\section*{From one tunnel gap to the $T^{-1/2}$ law}

A granular metal is modelled here as metal grains of diameter $d$ in an insulator, with neighbouring grains separated by a gap $s$. Current flows along many parallel paths. Within one path all grains share the same $d$ and all gaps the same $s$, while $d$ and $s$ differ from path to path. Energies are in SI form, $e>0$ is the elementary charge, $k_B$ is Boltzmann's constant and $\sigma$ is the low-field conductivity. Each stop marked \emph{Predict} asks for your answer before you read on.

\subsection*{Problem 1: the price of a gap}

An electron of mass $m_e$ and wave number $k$ meets a rectangular barrier of width $s$ whose top lies $\phi$ above the electron's energy. The metal is the same on both sides. Find how the transmission probability $\mathcal T$ depends on $s$ for a thick barrier.

\textbf{Solution.} Inside the barrier the Schr\"odinger equation reads $\psi''=\chi^2\psi$ with
\begin{equation}
\chi=\frac{\sqrt{2m_e\phi}}{\hbar}. \label{chi}
\end{equation}
Let the transmitted wave be $t\,\exp[ik(x-s)]$. The inner solution that joins it smoothly at $x=s$ is
\begin{equation}
\psi(x)=t\left[\cosh\chi(s-x)-\frac{ik}{\chi}\sinh\chi(s-x)\right].
\end{equation}
At $x=0$ the incident and reflected waves give $\psi(0)=1+r$ and $\psi'(0)=ik(1-r)$. Eliminating $r$ leaves $2=\psi(0)+\psi'(0)/(ik)$, and therefore
\begin{equation}
\frac{1}{\mathcal T}=\frac{1}{|t|^2}=1+\frac{(k^2+\chi^2)^2}{4k^2\chi^2}\sinh^2\chi s .
\end{equation}
For $\chi s\gg1$ we may replace $\sinh^2\chi s$ by $\exp(2\chi s)/4$ and drop the 1:
\begin{equation}
\mathcal T\simeq\frac{16k^2\chi^2}{(k^2+\chi^2)^2}\,\exp(-2\chi s). \label{tunnel}
\end{equation}
The amplitude decays at the rate $\chi$, the probability at the rate $2\chi$.

\emph{Predict.} Equation~(\ref{tunnel}) favours small gaps. If small gaps come with small grains, what will work against them?

\subsection*{Problem 2: the price of a charge}

A neutral grain can gain or lose one electron. Each charged state costs an energy $U$, and charges beyond $\pm e$ are left out. Let $E_c$ be the energy needed to create one positive and one negative grain, far apart, from two neutral ones. Find the probability that a grain carries $+e$ when $k_BT\ll U$.

\textbf{Solution.} The pair costs $E_c=2U$. The three states of a grain have Boltzmann weights $1$, $\exp(-U/k_BT)$ and $\exp(-U/k_BT)$, so
\begin{equation}
p_+=p_-=\frac{\exp(-U/k_BT)}{1+2\exp(-U/k_BT)}\simeq\exp\left(-\frac{E_c}{2k_BT}\right). \label{carriers}
\end{equation}
The factor 2 in the exponent arises because $E_c$ pays for two carriers.

Once a charge exists, it can move to a neutral neighbour of the same size. The energy before and after this step is the same, so the step needs no further activation. The contribution of a path is then proportional to the carrier probability times the tunnelling probability:
\begin{equation}
\sigma_s\propto\exp\left(-2\chi s-\frac{E_c}{2k_BT}\right). \label{path}
\end{equation}
The prefactor in Eq.~(\ref{tunnel}) does not depend on $s$ and is absorbed in the constant.

\emph{Predict.} Suppose a path is enlarged uniformly, so that $d$ and $s$ both double. By what factor does $E_c$ change?

\subsection*{Problem 3: why $sE_c$ is constant}

Model the surroundings of a grain as a concentric conducting shell at distance $s$ from its surface, with an insulator of relative permittivity $\varepsilon_r$ in between. Assume that the metal volume fraction $f$ is the same in every region, and that locally the grains sit on a simple cubic lattice of spacing $d+s$. Show that $sE_c$ is the same for all paths.

\textbf{Solution.} A charge $q$ on the grain produces the potential difference
\begin{equation}
V=\frac{q}{4\pi\varepsilon_0\varepsilon_r}\int_{d/2}^{d/2+s}\frac{dr}{r^2}
=\frac{q}{4\pi\varepsilon_0\varepsilon_r}\,\frac{4s}{d(d+2s)} .
\end{equation}
Charging the grain from $0$ to $e$ costs $U=eV(e)/2$, where $V(e)$ is the final potential difference. The pair energy is twice this:
\begin{equation}
E_c=\frac{e^2}{4\pi\varepsilon_0\varepsilon_r}\,\frac{4s}{d(d+2s)} . \label{Ec}
\end{equation}
Now use the composition. One sphere of diameter $d$ per cell of side $d+s$ gives
\begin{equation}
f=\frac{\pi}{6}\,\frac{1}{(1+a)^3},\qquad a=\frac{s}{d}=\left(\frac{\pi}{6f}\right)^{1/3}-1 ,\label{ratio}
\end{equation}
with $f<\pi/6$, so that the gap is positive. A uniform $f$ therefore fixes $a$. Setting $d=s/a$ in Eq.~(\ref{Ec}) yields
\begin{equation}
sE_c=\frac{e^2}{4\pi\varepsilon_0\varepsilon_r}\,\frac{4a^2}{1+2a}\equiv A . \label{A}
\end{equation}
The right-hand side contains neither $s$ nor $d$ separately. Doubling all lengths halves $E_c$, which answers the last prediction.

\emph{Predict.} Small gaps are easy to cross but cost much charging energy; wide gaps do the reverse. When the film is cooled, which way does the best compromise move?

\subsection*{Problem 4: the best path}

Insert $E_c=A/s$ in Eq.~(\ref{path}). Find the gap that makes $\sigma_s$ largest at temperature $T$, and the value of the exponent there.

\textbf{Solution.} Define the energy
\begin{equation}
C=\chi sE_c=\chi A, \label{C}
\end{equation}
which is the same for all paths. The quantity to be minimised is
\begin{equation}
g(s)=2\chi s+\frac{C}{2\chi s\,k_BT}. \label{g}
\end{equation}
Setting $g'(s)=2\chi-C/(2\chi s^2k_BT)$ to zero gives
\begin{equation}
s_m=\frac{1}{2\chi}\left(\frac{C}{k_BT}\right)^{1/2}. \label{sm}
\end{equation}
The second derivative, $C/(\chi s^3k_BT)$, is positive for all $s>0$, so this is the minimum of $g$. At $s_m$ the two terms of $g$ are equal, and each is
\begin{equation}
y=\left(\frac{C}{k_BT}\right)^{1/2}. \label{y}
\end{equation}
Their sum is $2y$. The best path therefore contributes
\begin{equation}
\sigma\propto\exp\left[-2\left(\frac{C}{k_BT}\right)^{1/2}\right], \label{law}
\end{equation}
which is the Sheng--Abeles law.

The optimum moves to wider gaps and larger grains on cooling: a fourfold reduction of $T$ doubles $s_m$. The charging energy on the best path is
\begin{equation}
E_c(s_m)=\frac{A}{s_m}=2\,(Ck_BT)^{1/2}. \label{Em}
\end{equation}
The local activation energy of Eq.~(\ref{law}) is
\begin{equation}
-\frac{d\ln\sigma}{d(1/k_BT)}=(Ck_BT)^{1/2}=\frac{E_c(s_m)}{2}. \label{local}
\end{equation}
At each temperature the film responds like an activated conductor with the carrier energy of its best path, and this energy falls as the film cools.

The premises can now be checked together. Since $\chi s_m=y/2$ and $U/k_BT=E_c(s_m)/2k_BT=y$, the thick-barrier condition of Problem 1 and the low-temperature condition of Problem 2 both hold when $C\gg k_BT$.

\emph{Predict.} All paths conduct in parallel, not just the best one. Will adding the others change the exponent or the prefactor?

\subsection*{Problem 5: adding the other paths}

Give all gaps $s>0$ equal weight and use the exponential form (\ref{path}) throughout. Evaluate the sum over paths and its limit for $C\gg k_BT$.

\textbf{Solution.} The sum is the integral of $\exp[-g(s)]$. Substitute $s=s_m\exp(u)$, which turns the exponent into $-2y\cosh u$:
\begin{equation}
\int_0^\infty \exp[-g(s)]\,ds=s_m\int_{-\infty}^{\infty}\exp(u-2y\cosh u)\,du=2s_mK_1(2y),
\end{equation}
where $K_1$ is the modified Bessel function of the second kind. For large $y$ the integrand is concentrated near $u=0$. There $\cosh u\simeq1+u^2/2$, and the remaining Gaussian integral gives
\begin{equation}
2s_mK_1(2y)\simeq s_m\left(\frac{\pi}{y}\right)^{1/2}\exp(-2y)=\frac{(\pi y)^{1/2}}{2\chi}\exp(-2y). \label{sum}
\end{equation}
The exponent $-2y$ survives the summation. With equal weights the other paths add a prefactor proportional to $y^{1/2}$, that is, to $T^{-1/4}$.

\emph{Predict.} A film contains a smallest and a largest gap. What happens when $s_m$ passes one of these limits?

\subsection*{Problem 6: the temperature window}

Let the gaps run from $s_{\min}$ to $s_{\max}$. Find the temperatures between which Eq.~(\ref{law}) describes the best path, and the behaviour on either side.

\textbf{Solution.} The optimum $s_m$ lies inside the range for $T_{\rm lo}<T<T_{\rm hi}$, where Eq.~(\ref{sm}) gives
\begin{equation}
k_BT_{\rm hi}=\frac{C}{4\chi^2s_{\min}^2},\qquad
k_BT_{\rm lo}=\frac{C}{4\chi^2s_{\max}^2}. \label{window}
\end{equation}
Above $T_{\rm hi}$ the function $g$ rises throughout the allowed range, so the best path stays at $s_{\min}$ as long as $k_BT\ll U$, the condition used in Eq.~(\ref{path}). Its exponent is then $-2\chi s_{\min}-A/(2s_{\min}k_BT)$, a simply activated form with energy $A/(2s_{\min})$. Below $T_{\rm lo}$ the best path stays at $s_{\max}$, and the activation energy is $A/(2s_{\max})$.

At both borders the activation energy joins Eq.~(\ref{local}) without a jump, because there $s_m$ equals the limiting gap. The $T^{-1/2}$ law thus needs a spread of gaps: if $s_{\min}=s_{\max}$, the window closes and the path is activated wherever $k_BT\ll U$.

\emph{Predict.} Let the grains be ferromagnetic, and let a magnetic field align their moments. Will the slope of $\ln\sigma$ against $T^{-1/2}$ change?

\subsection*{Problem 7: magnetic grains}

In each grain, let fractions $(1+P)/2$ and $(1-P)/2$ of the electron states at the Fermi level have spin along and against a fixed axis set by its moment. Tunnelling conserves spin, and $P$, $\chi$ and $E_c$ do not depend on the field. Find the effect of the angle $\theta$ between neighbouring moments, and then the magnetoresistance.

\textbf{Solution.} A spin along one axis is found along the other with probability $\cos^2(\theta/2)$ and against it with probability $\sin^2(\theta/2)$. Weighting by the available states on both sides gives
\begin{equation}
\frac{1+P^2}{2}\cos^2\frac{\theta}{2}+\frac{1-P^2}{2}\sin^2\frac{\theta}{2}=\frac{1+P^2\cos\theta}{2}. \label{spin}
\end{equation}
Let the moments be statistically independent, each with mean direction cosine $m$ along the field and no preferred direction around it. The transverse parts of the scalar product average to zero, so $\langle\cos\theta\rangle=m^2$. Take the conductance of a path to be proportional to the mean of Eq.~(\ref{spin}) over its junctions. Then
\begin{equation}
\sigma(m,T)=\sigma_0\,(1+P^2m^2)\exp\left[-2\left(\frac{C}{k_BT}\right)^{1/2}\right], \label{mag}
\end{equation}
with $\sigma_0$ taken as constant. The new factor does not contain $s$, so it leaves $s_m$ unchanged; at fixed $P$ and $m$ it also leaves the slope unchanged. With resistivity $\rho=1/\sigma$ and $m=0$ in zero field, the fractional drop is
\begin{equation}
\frac{\rho(0)-\rho(m)}{\rho(0)}=\frac{P^2m^2}{1+P^2m^2}. \label{mr}
\end{equation}
At fixed $P$ and $m$ this ratio does not depend on temperature, although $\rho$ itself does.

\emph{Predict.} Which single energy must you find first to describe a film at several temperatures?

\subsection*{Problem 8: a Co--Al--O film}

Model a granular Co--Al--O film as cobalt-rich grains in an aluminium-oxide matrix with metal volume fraction $f=0.3$. The model assumes a barrier $\phi=1$ eV, a relative permittivity $\varepsilon_r=8$, gaps from 0.5 to 1.5 nm and a spin polarisation $P=0.35$. Find $C$, the temperature window, the best paths at 10, 20 and 40 K, and the magnetoresistance for fully aligned moments.

\textbf{Solution.} Start with the energy $C$. Equation~(\ref{chi}) gives $\chi=5.12$ nm$^{-1}$, and Eq.~(\ref{ratio}) gives $a=0.204$. From Eq.~(\ref{A}), $A=21.3$ meV\,nm. Their product is
\begin{equation}
C=\chi A=109\ \text{meV}.
\end{equation}

Next comes the window. Equation~(\ref{window}) places it between $T_{\rm lo}=5.36$ K and $T_{\rm hi}=48.2$ K. All three temperatures lie inside, so Eqs.~(\ref{sm}), (\ref{y}) and (\ref{Em}) apply, with $d_m=s_m/a$:

\begin{center}
\begin{tabular}{ccccc}
$T$ (K) & $y$ & $s_m$ (nm) & $d_m$ (nm) & $E_c(s_m)$ (meV)\\ \hline
10 & 11.2 & 1.10 & 5.38 & 19.4\\
20 & 7.95 & 0.776 & 3.81 & 27.4\\
40 & 5.62 & 0.549 & 2.69 & 38.8
\end{tabular}
\end{center}

In all three rows $y$ exceeds 5. At 40 K the term $2\exp(-U/k_BT)$ dropped from the denominator of Eq.~(\ref{carriers}) is 0.0072 on the best path. From the first row to the last, the temperature rises fourfold and the best gap halves, as Eq.~(\ref{sm}) requires.

Which gaps contribute most to the conductivity at each temperature? The plot shows the path contribution $\exp[-g(s)]$ across the film's range of gaps, divided by its maximum at each temperature, with $f=0.3$, $\phi=1$ eV and $\varepsilon_r=8$ held fixed. The peak lies near the smallest gap at 40 K and moves to wider gaps on cooling, while paths with gaps close to the best one contribute almost as much.

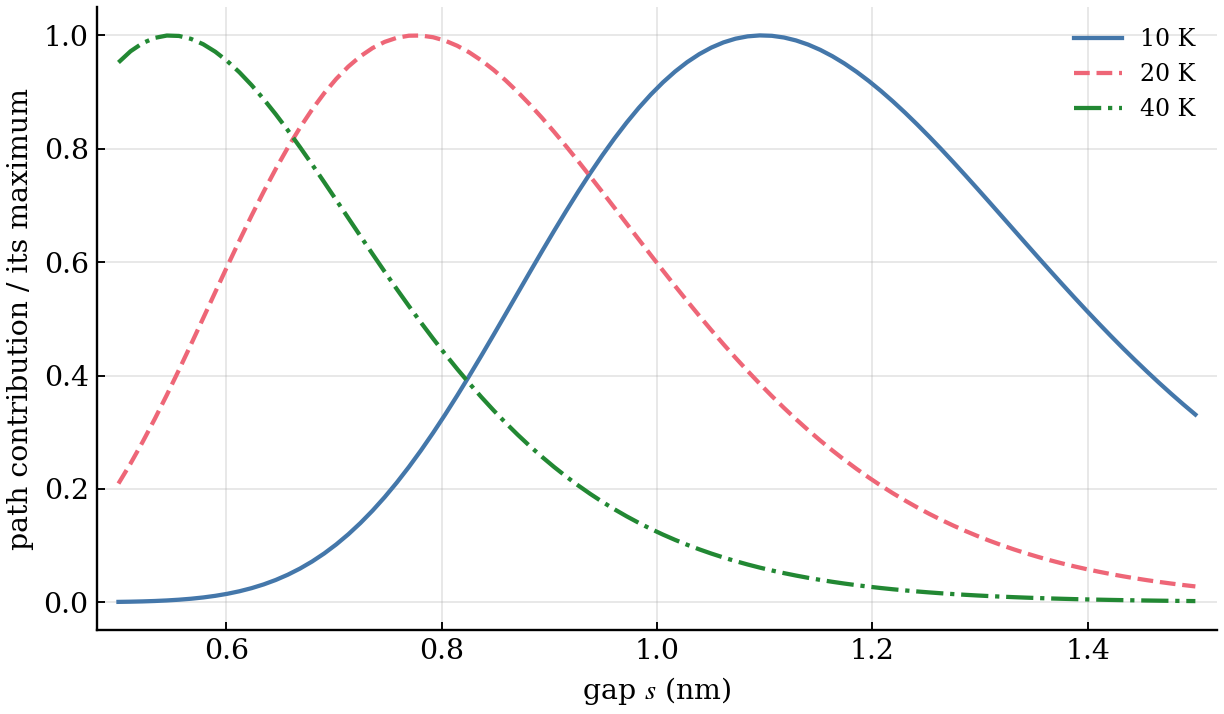

For constant $\sigma_0$ and fixed $m$, cooling from 40 to 10 K raises $\ln\rho$ by $2(y_1-y_3)=11.2$, where $y_1$ and $y_3$ belong to the first and last rows. A plot of $\ln\rho$ against $T^{-1/2}$ is a straight line of slope
\begin{equation}
B=2\left(\frac{C}{k_B}\right)^{1/2}=71.1\ \text{K}^{1/2}.
\end{equation}
Read backwards, a slope $B$ gives $C=k_BB^2/4$. It fixes the product $\chi A$, but not $\chi$ and $A$ separately.

Finally, align all moments, so that $m=1$. Equation~(\ref{mr}) gives a resistivity drop of 10.9\,\% at each of the three temperatures. In this model the field shifts the line of $\ln\rho$ against $T^{-1/2}$ downwards by $\ln(1+P^2)=0.116$ and leaves its slope, and hence $C$, unchanged.